# Switching-field distribution under a linear field ramp

**Premises and conventions.** A single-domain particle has volume $V$, saturation magnetization $M_s$ and an effective uniaxial anisotropy energy density $K$, which includes the shape contribution. Its magnetization rotates as a whole, at a fixed temperature $T$. The applied field $B=\mu_0H$ lies along the easy axis and is counted positive when it opposes the initial magnetization. In SI units, define

$$B_K=\frac{2K}{M_s},\qquad h=\frac{B}{B_K},\qquad \Delta=\frac{KV}{k_BT}.$$

Here $B_K$ is the anisotropy field and $\Delta$ is the thermal stability factor at zero field. The ramp starts from zero at $t=0$, so that $h=rt$ with the constant rate $r=\dot B/B_K$.

Escape over a barrier $E_b$ is taken to be a memoryless process with the Arrhenius rate $f_0\exp(-E_b/k_BT)$. The barrier is that of the instantaneous field, and the attempt frequency $f_0$ is constant. This rate law is a premise for the whole interval $0\le h\le1$. The switching field is the field of the first escape, and its distribution refers to repeated ramps on the same particle, each from the same initial state.

## Problem 1. Where the square in the exponent comes from

Find the barriers for leaving the initial state and for returning to it, and write down the escape rate.

**Solution.** Let $\theta$ be the angle between the magnetization and its initial direction. The anisotropy and Zeeman energies add up to

$$E(\theta)=KV\sin^2\theta+M_sVB\cos\theta=KV\left(\sin^2\theta+2h\cos\theta\right).$$

The derivative is $2KV\sin\theta\,(\cos\theta-h)$. For $0\le h<1$ there are minima at $\theta=0$ and $\theta=\pi$, with energies $2hKV$ and $-2hKV$. Between them lies a maximum at $\cos\theta=h$, with energy $(1+h^2)KV$.

*Both the well and the summit move.* The field raises the initial well in proportion to $h$ and the summit in proportion to $h^2$. Their difference is a perfect square, $KV(1-h)^2$, and the return barrier is likewise $KV(1+h)^2$. The escape rate is therefore

$$w(h)=f_0\exp\left[-\Delta(1-h)^2\right].\tag{1}$$

## Problem 2. From a rate to a distribution

Find the probability $S(h)$ that the particle has not switched when the ramp reaches $h$, and the probability density $p(h)$ of the switching field. Bound the probability that a switched particle returns during the ramp.

**Solution.** The ramp spends the time $dh/r$ in the interval $dh$. A particle that has survived so far escapes in this interval with probability $w\,dh/r$, so $dS/dh=-wS/r$ with $S(0)=1$. Integration gives

$$S=e^{-\Lambda},\qquad p(h)=-\frac{dS}{dh}=\frac{w(h)}{r}\,e^{-\Lambda(h)},\tag{2}$$

where $\Lambda$ is the rate accumulated along the ramp. The substitution $v=\sqrt\Delta\,(1-h')$ turns it into a Gaussian integral:

$$\Lambda(h)=\frac1r\int_0^h w(h')\,dh'=\frac{f_0}{2r}\sqrt{\frac{\pi}{\Delta}}\left[\operatorname{erfc}\left(\sqrt\Delta\,(1-h)\right)-\operatorname{erfc}\sqrt\Delta\right].\tag{3}$$

*The density has two competing factors.* The rate $w$ rises with the field, while the surviving fraction $S$ falls. The integral of $p$ from 0 to 1 is $1-S(1)$; the remainder $S(1)$ is the probability of surviving until the barrier vanishes.

*The return hop can be bounded.* The probability of a return cannot exceed the time integral of the return rate over the whole ramp. Extend that integral to infinity and use $(1+h)^2\ge1+2h$:

$$\frac{f_0}{r}\int_0^\infty e^{-\Delta(1+h)^2}dh<\frac{f_0\,e^{-\Delta}}{2\Delta r}\equiv\eta.\tag{4}$$

With probability greater than $1-\eta$, no return occurs. For $\eta\ll1$ the first escape can thus be identified with the reversal of the particle.

## Problem 3. The most probable switching field

Show that $p(h)$ has a single maximum, find the condition for it to lie inside the interval $0<h<1$, and solve for its position $h_p$.

**Solution.** By (1) and (2), $\ln p=\ln(f_0/r)-\Delta(1-h)^2-\Lambda$. Its first two derivatives are

$$\frac{d\ln p}{dh}=2\Delta(1-h)-\frac wr,\qquad \frac{d^2\ln p}{dh^2}=-2\Delta-2\Delta(1-h)\frac wr.$$

*The peak is unique.* The second derivative is negative throughout the interval, so the first derivative has at most one zero. The first derivative equals $2\Delta(1-\eta)$ at $h=0$ and $-f_0/r$ at $h=1$. An interior maximum therefore exists if and only if $\eta<1$. For $\eta\ge1$ the density falls from the start of the ramp.

At an interior maximum $w(h_p)=2\Delta r(1-h_p)$. Taking the logarithm gives

$$\boxed{\Delta(1-h_p)^2=\ln\frac{f_0}{2\Delta r\,(1-h_p)}}\tag{5}$$

*The implicit equation has a closed solution.* Introduce the distance $u$ of the peak from the anisotropy field, the barrier $y$ that remains at the peak in units of $k_BT$, and a field scale $b$:

$$u=1-h_p,\qquad y=\Delta u^2,\qquad b=\frac{1}{2\Delta u}=\frac{1}{2\sqrt{\Delta y}}.$$

Equation (5) becomes $e^y=f_0/(2r\sqrt{\Delta y})$. Squaring and rearranging gives $2y\,e^{2y}=f_0^2/(2\Delta r^2)$. With the principal branch of the Lambert function, defined by $W(a)\,e^{W(a)}=a$,

$$y=\frac12W\!\left(\frac{f_0^2}{2\Delta r^2}\right),\qquad h_p=1-\sqrt{\frac y\Delta}.\tag{6}$$

*Which time sets the peak.* The logarithmic slope of the rate at the peak is $d\ln w/dh=1/b$, and the peak condition reads

$$w(h_p)\,\tau=1,\qquad \tau=\frac br.\tag{7}$$

The peak lies where the lifetime $1/w$ equals the time $\tau$ that the ramp needs to cover the interval $b$. The time elapsed since the start of the ramp, $h_p/r$, differs from $\tau$ by the factor $h_p/b$.

## Problem 4. The shape of the peak and its width

For $y\gg1$ and $\eta\ll1$, find the limiting form of the distribution, its mean and its standard deviation.

**Solution.** Measure the field from the peak in units of $b$, through $x=(h-h_p)/b$. Since $2\Delta ub=1$ and $\Delta b^2=1/(4y)$, the exponent of the rate is

$$\Delta(1-h)^2=\Delta(u-bx)^2=y-x+\frac{x^2}{4y}.$$

Together with (7), this gives, with no approximation so far,

$$\frac{d\Lambda}{dx}=\frac{b\,w}{r}=\exp\left(x-\frac{x^2}{4y}\right).\tag{8}$$

*The expansion parameter is $1/y$.* The curvature of the exponent is governed by the barrier that remains at the peak. A large $\Delta$ does not by itself make the quadratic term small, because a fast ramp lowers $y$ at fixed $\Delta$.

*The ends of the ramp can be removed.* Moving the lower limit in (3) from 0 to $-\infty$ adds a constant to $\Lambda$. The substitution $h'\to-h'$ shows that this constant is the integral in (4), which is less than $\eta$. The upper end $h=1$ corresponds to $x=2y$. For $0\le x\le2y$ the exponent in (8) is at least $x/2$, so $\Lambda(1)>2(e^y-1)$ and $S(1)<\exp[-2(e^y-1)]$. Both end effects vanish in the limit considered, and $x$ may range over the whole real line.

For $y\to\infty$ at fixed $x$, equation (8) integrates to $\Lambda=e^x$. The density of $x$ becomes the Gumbel density for minima,

$$g(x)=\exp\left(x-e^x\right).\tag{9}$$

*Where $\pi/\sqrt6$ comes from.* The substitution $\lambda=e^x$ turns the moment-generating function into Euler's gamma function. For $s>-1$,

$$\langle e^{sx}\rangle=\int_0^\infty\lambda^se^{-\lambda}\,d\lambda=\Gamma(1+s).$$

For $|s|<1$ its logarithm has the series

$$\ln\Gamma(1+s)=-\gamma s+\frac{\pi^2}{12}s^2-\frac{\zeta(3)}{3}s^3+\dots,$$

where $\gamma$ = 0.5772 is Euler's constant and $\zeta(3)$ = 1.202 is a value of the Riemann zeta function. The cumulant $\kappa_n$ is the coefficient of $s^n/n!$, so

$$\kappa_1=-\gamma,\qquad \kappa_2=\frac{\pi^2}{6},\qquad \kappa_3=-2\zeta(3).$$

Returning to $h=h_p+bx$ gives the mean and the standard deviation at leading order:

$$\langle h\rangle_0=h_p-\gamma b,\qquad \boxed{\sigma_0=\frac{\pi b}{\sqrt6}=\frac{\pi}{2\sqrt6\,\Delta\,(1-h_p)}}\tag{10}$$

*The peak is lopsided.* The density (9) falls as $e^x$ toward low fields and as a double exponential toward high fields. Its skewness is $\kappa_3/\kappa_2^{3/2}$ = −1.14, and its mean lies below its peak.

## Problem 5. How far the width is from its limiting value

Keep the quadratic term of (8) to first order in $\varepsilon=1/(4y)$, with the ends of the ramp removed as before. Find the corrections to the mean and to the standard deviation.

**Solution.** *A change of variable keeps the Gumbel density.* The function $\Lambda$ increases with the field, and by (2) the probability that its value at switching exceeds $\lambda$ is $e^{-\lambda}$. Hence $z=\ln\Lambda$ has the density $g(z)$ at finite $y$ too. It remains to express $x$ through $z$.

Expanding (8) and integrating by parts gives

$$\Lambda\simeq\int_{-\infty}^xe^{x'}\left(1-\varepsilon x'^2\right)dx'=e^x\left[1-\varepsilon\left(x^2-2x+2\right)\right].$$

Take the logarithm and invert to the same order:

$$x\simeq z+\varepsilon\left(z^2-2z+2\right).$$

The average follows from $\langle z\rangle=\kappa_1$ and $\langle z^2\rangle=\kappa_2+\kappa_1^2$:

$$\langle h\rangle_1=h_p+b\left[-\gamma+\frac{\pi^2/6+\gamma^2+2\gamma+2}{4y}\right].\tag{11}$$

The variance needs the covariance of $z$ and $z^2$, which is $\langle z^3\rangle-\langle z\rangle\langle z^2\rangle=\kappa_3+2\kappa_1\kappa_2$. Then

$$\operatorname{Var}x\simeq\kappa_2+2\varepsilon\left(\kappa_3+2\kappa_1\kappa_2-2\kappa_2\right)=\frac{\pi^2}{6}\left[1-2\varepsilon\left(2+2\gamma+\frac{12\zeta(3)}{\pi^2}\right)\right].$$

Its square root, to first order, gives

$$\sigma_1=\sigma_0\left(1-\frac cy\right),\qquad c=\frac{1+\gamma}{2}+\frac{3\zeta(3)}{\pi^2},\tag{12}$$

with $c$ = 1.154.

*The correction narrows the distribution.* To first order, the width (10) is too large by the fraction $c/y$. Equation (5) needs no corresponding correction, because it was derived from the full rate (1).

## Problem 6. What the peak and the width determine

Find how the peak moves with the ramp rate. Then express $B_K$ and $\Delta$ through the peak field $B_p=h_pB_K$ and the field scale $\beta=bB_K$, for known $\dot B$ and $f_0$.

**Solution.** In terms of $y$, equation (5) reads $y+\tfrac12\ln y=\ln[f_0/(2r\sqrt\Delta)]$. At fixed $\Delta$ and $f_0$ this gives $dy/d\ln r=-2y/(2y+1)$. From $y=\Delta u^2$ follows $dh_p=-b\,dy$, so

$$\frac{dh_p}{d\ln r}=b\,\frac{2y}{2y+1}.\tag{13}$$

*Shift and width share one scale.* For $y\gg1$, the shift of the peak per unit of $\ln r$ tends to $b=\sqrt6\,\sigma_0/\pi$. A faster ramp lowers $y$, so it moves the peak to a higher field and also increases $\sigma_0=\pi/(2\sqrt{6\Delta y})$.

*The inversion is explicit.* Equation (7) states that $f_0e^{-y}=\dot B/\beta$. The definitions give $u=2yb$, which is $B_K-B_p=2y\beta$, and $\Delta=y/u^2$. In the order of evaluation,

$$y=\ln\frac{f_0\beta}{\dot B},\qquad B_K=B_p+2y\beta,\qquad \Delta=\frac{B_K^2}{4y\beta^2}.\tag{14}$$

The scale $\beta$ follows from the standard deviation $\sigma_B$ of the switching field. At leading order $\beta=\sqrt6\,\sigma_B/\pi$. By (12), the first correction divides this value by $1-c/y$.

*The attempt frequency has to be supplied.* Every $f_0>\dot B/\beta$ yields through (14) a pair $B_K$, $\Delta$ that reproduces the same $B_p$ and $\beta$. These two quantities at one ramp rate therefore leave $f_0$ undetermined.

## Problem 7. A Co/Pt dot in a slow ramp

Represent a Co/Pt dot by a model cylinder that obeys the premises above, with its easy axis along the cylinder axis. The assumed parameters are a diameter of 20 nm, a thickness of 3 nm, $K$ = 3 × 10⁵ J/m³, $M_s$ = 10⁶ A/m and $f_0$ = 10⁹ s⁻¹. The temperature is 300 K and the field rises at 1 mT/s. All results below belong to this model.

(a) Check the conditions on $\eta$ and $y$, and find the most probable switching field.

(b) Compare the mean and the width from (10), (11) and (12) with those of the full density.

(c) Find the shift of the peak for a ramp ten times faster.

(d) Recover $\Delta$ from the peak and the width, and find what the leading-order width does to the inferred zero-field lifetime.

**Solution.** (a) The volume is 942 nm³. This gives $B_K$ = 600 mT, $\Delta$ = 68.3 and $r$ = 0.00167 s⁻¹. The bound (4) is $\eta$ = 9.9 × 10⁻²¹, so the peak is interior and the condition $\eta\ll1$ is met. Equation (6) gives $y$ = 22.8, for which the expansion parameter is $\varepsilon$ = 0.011. The peak lies at $h_p$ = 0.423, that is, at

**$B_p$ = 253.6 mT.**

*The dot switches with a barrier still standing.* At the peak the barrier retains 33 % of its zero-field height. The field scale is $\beta$ = 7.61 mT. The ramp takes 254 s to reach the peak, whereas the lifetime there is $\tau$ = 7.61 s.

(b) The last row of the table comes from numerical integration of the density (2), with $\Lambda$ from (3), over $0\le h\le1$.

| Method | Mean switching field (mT) | Standard deviation (mT) |
|---|---|---|
| Leading order, (10) | 249.21 | 9.76 |
| First order, (11) and (12) | 249.64 | 9.27 |
| Full density | 249.60 | 9.33 |

The leading-order width exceeds that of the full density by 4.6 %. The first-order width falls short of it by 0.7 %.

*One dot has a spread of its own.* The standard deviation is 3.7 % of the peak field, although every parameter of the dot is the same from ramp to ramp.

A lopsided peak with a long tail toward low fields appears when the density (2) of the model dot is plotted against the field, here at 300 K for $\dot B$ = 1 mT/s and for the ten times faster ramp of part (c). The Gumbel limit (9) follows each curve closely but puts slightly too much weight in that tail, which is why it overestimates the width. The faster ramp moves the peak to a higher field and broadens it a little.

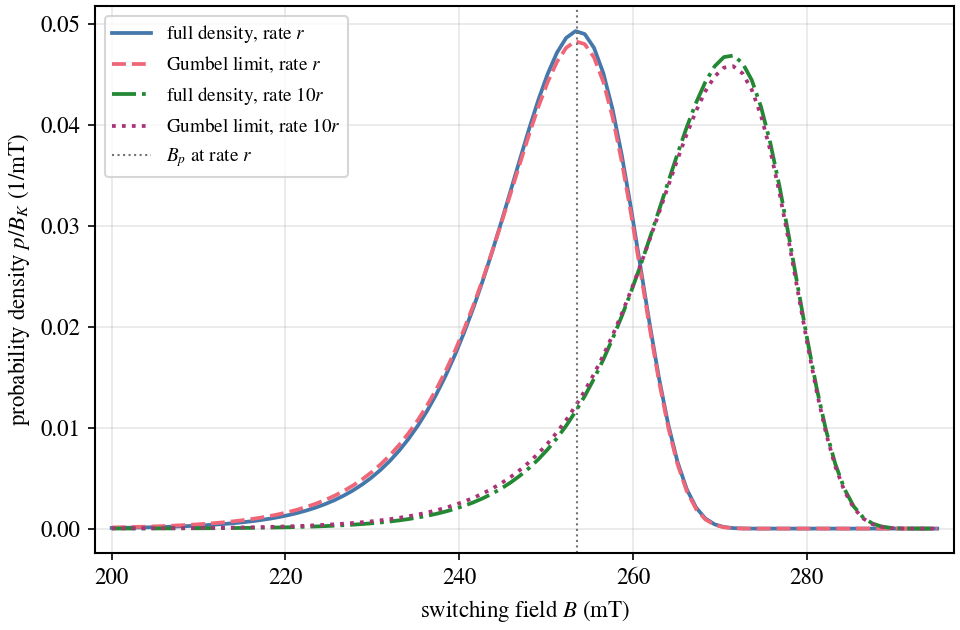

(c) Equation (6) with $r$ replaced by $10r$ puts the peak at 271.2 mT, a shift of 17.6 mT. The slope (13), multiplied by $B_K\ln10$, gives the linear estimate 17.2 mT.

(d) Insert $B_p$ and the standard deviation of the full density into (14), with the same $f_0$. The leading-order scale $\beta=\sqrt6\,\sigma_B/\pi$ gives $B_K$ = 584 mT and $\Delta$ = 70.9, against the model's 68.3. Dividing that scale by $1-c/y$, with $y$ from this first pass, and evaluating (14) again gives $B_K$ = 603 mT and $\Delta$ = 67.9.

*The error in the width enters an exponent.* By (1), the mean time to the first escape at zero field is $1/w(0)=e^\Delta/f_0$. An error $\delta\Delta$ in the stability factor multiplies this lifetime by $e^{\delta\Delta}$. For the model dot, the leading-order inversion overestimates the lifetime by a factor of 15, while the corrected inversion returns 0.67 times the model's value.